# Work fluctuations of counterdiabatic driving and the quantum metric

A counterdiabatic term carries every eigenstate of a Hamiltonian along its adiabatic path in a finite time. These notes derive three consequences for the work done on the system. Its mean keeps the adiabatic value. Its variance exceeds the adiabatic one by a quadratic form in the driving velocity, given by the quantum metric. The duration of the protocol is bounded below by a distance between the initial and final states, divided by the time-averaged excess spread.

## 1. Premises and conventions

**P1. System.** The system is closed and its Hilbert space has finite dimension. The reference Hamiltonian $H_0(\lambda)$ depends on real parameters $\lambda=(\lambda^1,\lambda^2,\dots)$ and has an orthonormal eigenbasis that is smooth in $\lambda$:

$$H_0(\lambda)\,|n(\lambda)\rangle=\varepsilon_n(\lambda)\,|n(\lambda)\rangle .$$

Degenerate levels are allowed, provided such a basis exists. The label $n$ refers to this basis throughout.

**P2. Protocol.** The path $\lambda(t)$, $0\le t\le\tau$, is continuously differentiable and starts and ends at rest: $\dot\lambda(0)=\dot\lambda(\tau)=0$.

**P3. Initial state.** The initial density operator is diagonal in the eigenbasis,

$$\rho(0)=\sum_n p_n\,|n(0)\rangle\langle n(0)|,\qquad p_n\ge0,\qquad\sum_n p_n=1 .$$

A single basis state $|n(0)\rangle$ and a Gibbs state of $H_0(\lambda(0))$ both satisfy this premise.

**P4. Work.** The total Hamiltonian is measured projectively at time $0$ and again at a chosen time $t\le\tau$. The work $W$ is the second outcome minus the first. Each choice of $t$ defines its own ensemble of runs, with no measurement between $0$ and $t$.

We write $|n(t)\rangle$ for $|n(\lambda(t))\rangle$ and drop the argument where it is $t$. A dot is $d/dt$, and $\partial_a=\partial/\partial\lambda^a$. Repeated parameter indices $a,b$ are summed. The projector onto the complement of $|n\rangle$ is

$$Q_n=1-|n\rangle\langle n| .$$

## 2. The counterdiabatic term

Differentiating $\langle n|n\rangle=1$ shows that $\langle n|\dot n\rangle$ is imaginary. The geometric phase

$$\gamma_n(t)=i\int_0^t\langle n|\dot n\rangle\,dt'$$

is therefore real. Define the parallel-transported vectors $|\tilde n\rangle=e^{i\gamma_n}|n\rangle$. Since $i\dot\gamma_n=-\langle n|\dot n\rangle$,

$$\frac{d}{dt}|\tilde n\rangle=e^{i\gamma_n}\big(|\dot n\rangle-\langle n|\dot n\rangle|n\rangle\big)=e^{i\gamma_n}Q_n|\dot n\rangle .\tag{1}$$

The adiabatic states carry the dynamical phase as well:

$$|\psi_n(t)\rangle=\exp\Big[-\frac{i}{\hbar}\int_0^t\varepsilon_n\,dt'\Big]\,|\tilde n(t)\rangle .$$

We require each of them, with this phase, to solve the Schrödinger equation for $H=H_0+H_1$. By (1),

$$i\hbar\frac{d}{dt}|\psi_n\rangle=e^{i\chi_n}\big(\varepsilon_n|n\rangle+i\hbar\,Q_n|\dot n\rangle\big),$$

where $\chi_n$ is the sum of the dynamical and geometric phases. The first term is $H_0|\psi_n\rangle$. The second must be $H_1|\psi_n\rangle$, which fixes $H_1$ on a complete basis:

$$H_1|n\rangle=i\hbar\,Q_n|\dot n\rangle,\qquad H_1=i\hbar\sum_n\big(|\dot n\rangle\langle n|-\langle n|\dot n\rangle\,|n\rangle\langle n|\big).\tag{2}$$

Four properties follow.

- **$H_1$ is Hermitian.** Differentiating $\sum_n|n\rangle\langle n|=1$ shows that $\sum_n|\dot n\rangle\langle n|$ is anti-Hermitian. The second sum in (2) is anti-Hermitian because its coefficients are imaginary.
- **$H_1$ does not depend on the phases of the basis.** Under $|n\rangle\to e^{i\phi_n(\lambda)}|n\rangle$, the extra term in $|\dot n\rangle$ is parallel to $|n\rangle$ and is removed by $Q_n$. The remaining phase cancels against that of $\langle n|$.
- **$H_1$ has no diagonal elements.** From $\langle n|Q_n=0$ we get $\langle n|H_1|n\rangle=0$.
- **$H_1$ vanishes at both ends.** It is linear in $|\dot n\rangle=\dot\lambda^a|\partial_a n\rangle$, so P2 gives $H_1(0)=H_1(\tau)=0$.

By linearity, the state evolved under $H$ is

$$\rho(t)=\sum_n p_n\,|n(t)\rangle\langle n(t)|\tag{3}$$

for any duration $\tau$.

## 3. The quantum metric

The quantum geometric tensor of the state $|n\rangle$ and its real part, the quantum metric, are

$$T^{(n)}_{ab}=\langle\partial_a n|Q_n|\partial_b n\rangle,\qquad \mathcal G^{(n)}_{ab}=\operatorname{Re}T^{(n)}_{ab}.$$

The matrix $T^{(n)}$ is Hermitian and positive semidefinite, being the Gram matrix of the vectors $Q_n|\partial_a n\rangle$. Its real part is symmetric. Its imaginary part is antisymmetric and drops out when contracted with $\dot\lambda^a\dot\lambda^b$. Hence

$$\big\|Q_n|\dot n\rangle\big\|^2=\mathcal G^{(n)}_{ab}\,\dot\lambda^a\dot\lambda^b .\tag{4}$$

This normalisation makes the metric the coefficient of the loss of overlap between neighbouring states. Expanding $|n(\lambda+d\lambda)\rangle$ to first order and using $Q_n|n\rangle=0$,

$$1-\big|\langle n(\lambda)|n(\lambda+d\lambda)\rangle\big|^2=\big\|Q_n(\lambda)\,|n(\lambda+d\lambda)\rangle\big\|^2=\mathcal G^{(n)}_{ab}\,d\lambda^a d\lambda^b+O(d\lambda^3).$$

For a nondegenerate level, differentiate the eigenvalue equation and project on $\langle m|$ with $m\ne n$. This gives $(\varepsilon_n-\varepsilon_m)\langle m|\partial_a n\rangle=\langle m|\partial_aH_0|n\rangle$, so

$$\mathcal G^{(n)}_{ab}=\operatorname{Re}\sum_{m\ne n}\frac{\langle n|\partial_aH_0|m\rangle\langle m|\partial_bH_0|n\rangle}{(\varepsilon_m-\varepsilon_n)^2}.$$

Each level coupled to $n$ by the drive thus enters with the inverse square of its gap.

## 4. Mean and variance of the work

### The distribution

Since $H_1(0)=0$, the first measurement is one of $H_0(0)$. By P3, an outcome $E$ leaves the unnormalised state $\sum p_n|n(0)\rangle\langle n(0)|$, summed over those $n$ with $\varepsilon_n(0)=E$. We may therefore sum over initial states $n$ with weights $p_n$, whether or not the levels are degenerate.

By Section 2, the state $|n(0)\rangle$ evolves into $|n(t)\rangle$ up to a phase. Write the spectral decomposition of the total Hamiltonian as $H(t)=\sum_m E_m(t)\,\Pi_m(t)$. The Born rule gives

$$P(W;t)=\sum_{n,m}p_n\,\langle n(t)|\Pi_m(t)|n(t)\rangle\;\delta\big(W-E_m(t)+\varepsilon_n(0)\big).\tag{5}$$

The adiabatic reference is defined as the distribution obtained when each $|n(0)\rangle$ is carried to $|n(t)\rangle$ and $H_0$ is measured at both times:

$$P_{\rm ad}(W;t)=\sum_n p_n\,\delta\big(W-w_n(t)\big),\qquad w_n(t)=\varepsilon_n(t)-\varepsilon_n(0).$$

The same evolved states enter both distributions. The second measurement differs: it is of $H_0+H_1$ in one case and of $H_0$ in the other.

### The moments

Multiply (5) by $W^r$ and integrate. The spectral theorem, $\sum_m(E_m-x)^r\,\Pi_m=(H-x)^r$, removes the eigenvalues of $H$ from the result:

$$\langle W^r\rangle=\sum_n p_n\,\langle n|\big(H-\varepsilon_n(0)\big)^r|n\rangle .\tag{6}$$

By (2),

$$\big(H-\varepsilon_n(0)\big)|n\rangle=w_n|n\rangle+i\hbar\,Q_n|\dot n\rangle ,\tag{7}$$

and the two vectors on the right are orthogonal.

For $r=1$, project (7) on $\langle n|$. The second vector drops out:

$$\boxed{\;\langle W\rangle=\sum_n p_n w_n=\langle W\rangle_{\rm ad}\;}\tag{8}$$

For $r=2$, the operator $H-\varepsilon_n(0)$ is Hermitian, so the matrix element in (6) is the squared norm of (7). Orthogonality removes the cross terms, and (4) gives

$$\langle W^2\rangle=\sum_n p_n w_n^2+\hbar^2\sum_n p_n\,\mathcal G^{(n)}_{ab}\,\dot\lambda^a\dot\lambda^b .$$

The first sum is $\langle W^2\rangle_{\rm ad}$. The means agree by (8), so subtracting their square leaves

$$\boxed{\;\delta W^2\equiv\operatorname{Var}W-\operatorname{Var}_{\rm ad}W=\hbar^2\sum_n p_n\,\mathcal G^{(n)}_{ab}\,\dot\lambda^a\dot\lambda^b\;}\tag{9}$$

Equations (8) and (9) hold at every $t$ in $[0,\tau]$, at any speed, under P1–P4.

The right side of (9) is non-negative. We call its square root $\delta W(t)$ the **excess work spread**. It is the root of a difference of variances, which is to be distinguished from a difference of standard deviations. By (2) and (3) it also equals the root-mean-square value of the counterdiabatic term:

$$\delta W^2=\sum_n p_n\big\|H_1|n\rangle\big\|^2=\operatorname{tr}\big(\rho H_1^2\big).$$

At $t=\tau$ we have $H=H_0$, and (5) reduces to $P_{\rm ad}$. The completed protocol has the adiabatic work distribution, and the excess belongs to intermediate times.

## 5. The time-integrated spread is $\hbar$ times a length

The weighted sum of metrics in (9) assigns a length to the path:

$$\ell=\int_0^\tau\Big(\sum_n p_n\,\mathcal G^{(n)}_{ab}\,\dot\lambda^a\dot\lambda^b\Big)^{1/2}dt .\tag{10}$$

The integrand is homogeneous of degree one in $\dot\lambda$. A monotonic change of the time variable therefore leaves $\ell$ unchanged: it depends on the path and on the $p_n$, and not on the schedule.

Define the time average $\overline{\delta W}=\tau^{-1}\int_0^\tau\delta W\,dt$. Integrating the square root of (9) gives

$$\tau\,\overline{\delta W}=\hbar\,\ell .\tag{11}$$

On a fixed path, halving the duration doubles the time-averaged excess spread.

## 6. The bound in terms of the end states

The Bures length between two density operators is taken in its angular form,

$$\mathcal L(\rho,\sigma)=\arccos\operatorname{tr}\sqrt{\sqrt\rho\,\sigma\sqrt\rho}\;\in[0,\pi/2].$$

For pure states it reduces to $\arccos|\langle\psi|\phi\rangle|$. Write $\mathcal L=\mathcal L(\rho(0),\rho(\tau))$. We prove $\ell\ge\mathcal L$ in four steps.

**Step 1: a curve on a sphere.** Define

$$U(t)=\sum_n|\tilde n(t)\rangle\langle n(0)|,\qquad A(t)=\sum_n\sqrt{p_n}\,|\tilde n(t)\rangle\langle n(0)| .$$

The operator $U$ maps one orthonormal basis onto another and is unitary. By (3), $A=\sqrt{\rho}\,U$, and $A(0)=\sqrt{\rho(0)}$. With the real inner product $(A,B)=\operatorname{Re}\operatorname{tr}A^\dagger B$, the operators form a Euclidean space. Since $(A,A)=\sum_np_n=1$, the curve $A(t)$ lies on its unit sphere.

**Step 2: its length.** By (1) and (4),

$$(\dot A,\dot A)=\sum_n p_n\big\|Q_n|\dot n\rangle\big\|^2=\sum_n p_n\,\mathcal G^{(n)}_{ab}\,\dot\lambda^a\dot\lambda^b .$$

Comparison with (10) shows that the curve has length $\ell$.

**Step 3: the shortest curve.** On a Euclidean unit sphere, no curve is shorter than the minor great-circle arc between its ends. Therefore

$$\ell\ge\arccos\big(A(0),A(\tau)\big)=\arccos\operatorname{Re}\operatorname{tr}\big[M\,U(\tau)\big],\qquad M=\sqrt{\rho(0)}\sqrt{\rho(\tau)} .$$

**Step 4: removing the unitary.** Take the singular value decomposition $M=\sum_j s_j|u_j\rangle\langle v_j|$, with $s_j\ge0$ and orthonormal sets $u_j$, $v_j$. The Cauchy–Schwarz inequality gives $|\langle v_j|U|u_j\rangle|\le1$, so

$$\operatorname{Re}\operatorname{tr}(MU)=\operatorname{Re}\sum_j s_j\langle v_j|U|u_j\rangle\le\sum_j s_j=\operatorname{tr}\sqrt{MM^\dagger}=\cos\mathcal L .$$

The last equality uses $MM^\dagger=\sqrt{\rho(0)}\,\rho(\tau)\sqrt{\rho(0)}$. The arccosine is decreasing, so Step 3 gives $\ell\ge\mathcal L$.

Combining this with (11), for any protocol with $\ell>0$,

$$\boxed{\;\tau=\frac{\hbar\,\ell}{\overline{\delta W}}\;\ge\;\frac{\hbar\,\mathcal L}{\overline{\delta W}}\;}\tag{12}$$

The ratio of the bound to the actual duration is $\mathcal L/\ell$. Since $\operatorname{Var}W\ge\delta W^2$, the inequality remains true if $\overline{\delta W}$ is replaced by the time average of the full standard deviation of the work.

## 7. The transverse Ising chain

### Reduction to two-level blocks

Take an even number $N$ of spins on a ring, with Pauli matrices $\sigma_j^{x,z}$, coupling $J>0$ and a dimensionless field $g\ge0$ as the single parameter:

$$H_0=-J\sum_{j=1}^N\big(\sigma^x_j\sigma^x_{j+1}+g\,\sigma^z_j\big),\qquad\sigma^x_{N+1}=\sigma^x_1 .$$

The parity $\prod_j\sigma^z_j$ commutes with $H_0$. We take the sector of parity $+1$ as the Hilbert space.

The Jordan–Wigner transformation is $\sigma^z_j=1-2c_j^\dagger c_j$ and $\sigma^x_j=(c_j+c_j^\dagger)\prod_{l<j}\sigma^z_l$. It gives

$$\sigma^x_j\sigma^x_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),$$

with $c_{N+1}=-c_1$ in this sector. The antiperiodic condition selects the wave numbers in the expansion

$$c_j=\frac{e^{i\pi/4}}{\sqrt N}\sum_k e^{ikj}c_k,\qquad k=\pm\frac{(2m-1)\pi}{N},\quad m=1,\dots,\frac N2 .$$

Collect the terms $k$ and $-k$, and use $\sum_{k>0}\cos k=0$:

$$H_0=2J\sum_{k>0}\Big[(g-\cos k)\big(c_k^\dagger c_k+c_{-k}^\dagger c_{-k}-1\big)-\sin k\,\big(c_k^\dagger c_{-k}^\dagger+c_{-k}c_k\big)\Big].$$

Each block annihilates its two singly occupied states. On the remaining pair, $|0\rangle_k$ and $|1\rangle_k=c_k^\dagger c_{-k}^\dagger|0\rangle_k$, introduce Pauli matrices $X_k,Y_k,Z_k$ with $Z_k|0\rangle_k=|0\rangle_k$. Let them vanish on the singly occupied states. Then

$$H_0=-\sum_{k>0}\Lambda_k\big(\cos\theta_k\,Z_k+\sin\theta_k\,X_k\big),$$

where

$$\Lambda_k=2Jr_k,\quad r_k=\sqrt{1+g^2-2g\cos k},\quad\cos\theta_k=\frac{g-\cos k}{r_k},\quad\sin\theta_k=\frac{\sin k}{r_k}.$$

For finite $N$, $r_k\ge\sin k>0$. The angles $\theta_k\in(0,\pi)$ are thus smooth in $g$, also at $g=1$. Differentiating $\cot\theta_k=(g-\cos k)/\sin k$ gives

$$\frac{d\theta_k}{dg}=-\frac{\sin k}{r_k^2}.\tag{13}$$

The rotation $\prod_{k>0}e^{-i\theta_kY_k/2}$ maps the occupation-number basis onto an eigenbasis of $H_0$, so P1 holds. The ground state of the sector and its energy are

$$|G(g)\rangle=\prod_{k>0}\Big(\cos\frac{\theta_k}{2}\,|0\rangle_k+\sin\frac{\theta_k}{2}\,|1\rangle_k\Big),\qquad\varepsilon_G(g)=-\sum_{k>0}\Lambda_k .$$

### Counterdiabatic term and metric

Differentiating the rotation gives $|\dot n\rangle=-\tfrac i2\sum_{k>0}\dot\theta_kY_k|n\rangle$. The block eigenvectors are real, so $\langle n|Y_k|n\rangle=0$. Equation (2) becomes

$$H_1=\sum_{k>0}b_kY_k,\qquad b_k=\frac{\hbar\dot\theta_k}{2}.$$

Start in $|G(g_i)\rangle$ and ramp the field monotonically to $g_f\neq g_i$. A single level is occupied, so $\operatorname{Var}_{\rm ad}W=0$ and the whole variance is excess. In the ground state $\langle Y_kY_{k'}\rangle=\delta_{kk'}$. Equations (4), (8), (9) and (13) then give

$$\mathcal G(g)=\frac14\sum_{k>0}\frac{\sin^2k}{r_k^4},\qquad\langle W\rangle=\varepsilon_G(g)-\varepsilon_G(g_i),\qquad\delta W=\hbar|\dot g|\sqrt{\mathcal G(g)} .\tag{14}$$

The distribution (5) can be written out as a check. The block of $H_0+H_1$ has the eigenvalues $\pm\Omega_k$, with $\Omega_k=\sqrt{\Lambda_k^2+b_k^2}$. The Bloch vector of its lower eigenstate makes an angle with that of the evolved state whose cosine is $\Lambda_k/\Omega_k$. The upper outcome therefore has probability

$$q_k=\frac12\Big(1-\frac{\Lambda_k}{\Omega_k}\Big).$$

The block energy has mean $\Omega_k(2q_k-1)=-\Lambda_k$ and variance $4\Omega_k^2q_k(1-q_k)=b_k^2$. The blocks are independent in a product state, so their means and variances add, which reproduces (14).

### Dependence on the chain length

For fixed $g\ne1$ and $N\to\infty$, the sum in (14) is a Riemann sum with spacing $2\pi/N$. For $g<1$, insert the Fourier series $\sin k/r_k^2=\sum_{l\ge1}g^{l-1}\sin lk$ and use the orthogonality of the sines. For $g>1$, use $r_k(g)=g\,r_k(1/g)$. The result is

$$\frac{\mathcal G}{N}\to\frac1{8\pi}\int_0^\pi\frac{\sin^2k}{r_k^4}\,dk=\begin{cases}\dfrac{1}{16(1-g^2)},&g<1,\\ \dfrac{1}{16g^2(g^2-1)},&g>1.\end{cases}$$

At $g=1$, $\sin k/r_k^2=\tfrac12\cot(k/2)$. The $N$ numbers $x=\cot(k/2)$, for both signs of $k$, obey $[(x+i)/(x-i)]^N=e^{ikN}=-1$. They are thus the roots of

$$\tfrac12\big[(x+i)^N+(x-i)^N\big]=x^N-\binom N2x^{N-2}+\dots$$

By Vieta's formulas the roots sum to zero and their squares sum to $N(N-1)$. Half of this comes from $k>0$, so

$$\mathcal G(1)=\frac1{16}\sum_{k>0}\cot^2\frac k2=\frac{N(N-1)}{32}.\tag{15}$$

At a given ramp speed, $\delta W$ grows as $\sqrt N$ away from $g=1$ and as $N$ at $g=1$. There the block $k=\pi/N$ supplies the fraction $2\cot^2(\pi/2N)/[N(N-1)]$ of the variance, which tends to $8/\pi^2$.

### The two lengths

Let $\Delta\theta_k=\theta_k(g_f)-\theta_k(g_i)$. The overlap of two product states factorises, so

$$\ell=\Big|\int_{g_i}^{g_f}\sqrt{\mathcal G(g)}\,dg\Big|,\qquad\cos\mathcal L=\prod_{k>0}\cos\frac{\Delta\theta_k}{2}.\tag{16}$$

For $N=2$ there is a single block, and $\ell=|\Delta\theta|/2=\mathcal L$. The bound (12) is then attained, so its prefactor cannot be increased.

For general $N$, $\ell$ is the Euclidean length of a curve with coordinates $\theta_k/2$. It is at least the straight-line distance $D$ between the ends:

$$\ell\ge D=\frac12\Big(\sum_{k>0}\Delta\theta_k^2\Big)^{1/2},\qquad\frac{D^2}{N}\to\frac1{8\pi}\int_0^\pi\Delta\theta_k^2\,dk>0 .$$

By (11), at fixed end fields and fixed $\overline{\delta W}$ the duration must grow at least as $\sqrt N$. Since $\mathcal L\le\pi/2$, the ratio $\mathcal L/\ell$ tends to zero for long chains.

## 8. Numerical illustration

Take a model ring of $N$ = 64 spins with an assumed coupling $J$ = 1 meV. All values below are those of this model. The field goes from $g_i$ = 1.5 to $g_f$ = 0.5 in a time $\tau$ = 10 ps, along

$$g(t)=g_i+(g_f-g_i)(3s^2-2s^3),\qquad s=t/\tau .$$

The velocity $\dot g=6(g_f-g_i)s(1-s)/\tau$ vanishes at both ends, as P2 requires. The field crosses $g=1$ at $s=1/2$. Equation (14) gives:

| $t/\tau$ | $g$ | $\mathcal G(g)$ | $\langle W\rangle$ (meV) | $\delta W$ (meV) |
|---|---|---|---|---|
| 0 | 1.5 | 1.42 | 0 | 0 |
| 1/4 | 1.34 | 2.75 | 8.61 | 0.123 |
| 1/2 | 1 | 126 | 25.5 | 1.11 |
| 3/4 | 0.656 | 7.03 | 35.9 | 0.196 |
| 1 | 0.5 | 5.33 | 38.9 | 0 |

The column of mean work is the adiabatic one and does not depend on $\tau$. The column of spreads scales as $1/\tau$.

Where along the ramp does the work fluctuate most, and how does this change with the length of the chain? The figure shows $\delta W(t)$ from (14) for rings of 16, 32 and 64 spins, each driven from $g_i$ = 1.5 to $g_f$ = 0.5 in $\tau$ = 10 ps, with the time average $\overline{\delta W}$ marked for the longest. The spread vanishes at both ends and peaks near the crossing of $g=1$, and the peak sharpens with chain length because $\delta W$ grows as $N$ there but only as $\sqrt N$ away from it.

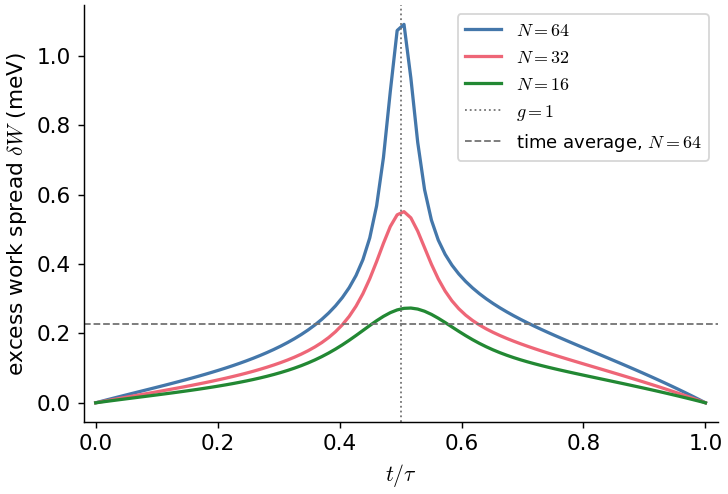

At the crossing the metric agrees with (15). The block $k=\pi/N$ has $\Lambda_k$ = 0.0982 meV and $|b_k|$ = 1.01 meV there. A measurement of $H_0+H_1$ finds it in its upper level with probability 0.451, although the chain is in the ground state of $H_0$. This block supplies a fraction 0.823 of the work variance.

By (16), the path length is $\ell$ = 3.47, above the straight-line distance $D$ = 3.11. The initial and final states have the overlap $\cos\mathcal L$ = 9.48 × 10⁻⁴, so $\mathcal L$ = 1.570.

Equation (11) gives the time-averaged excess spread $\overline{\delta W}$ = 0.228 meV. The bound (12) then reads $\tau\ge$ 4.53 ps, which is a fraction $\mathcal L/\ell$ = 0.453 of the actual duration of 10 ps.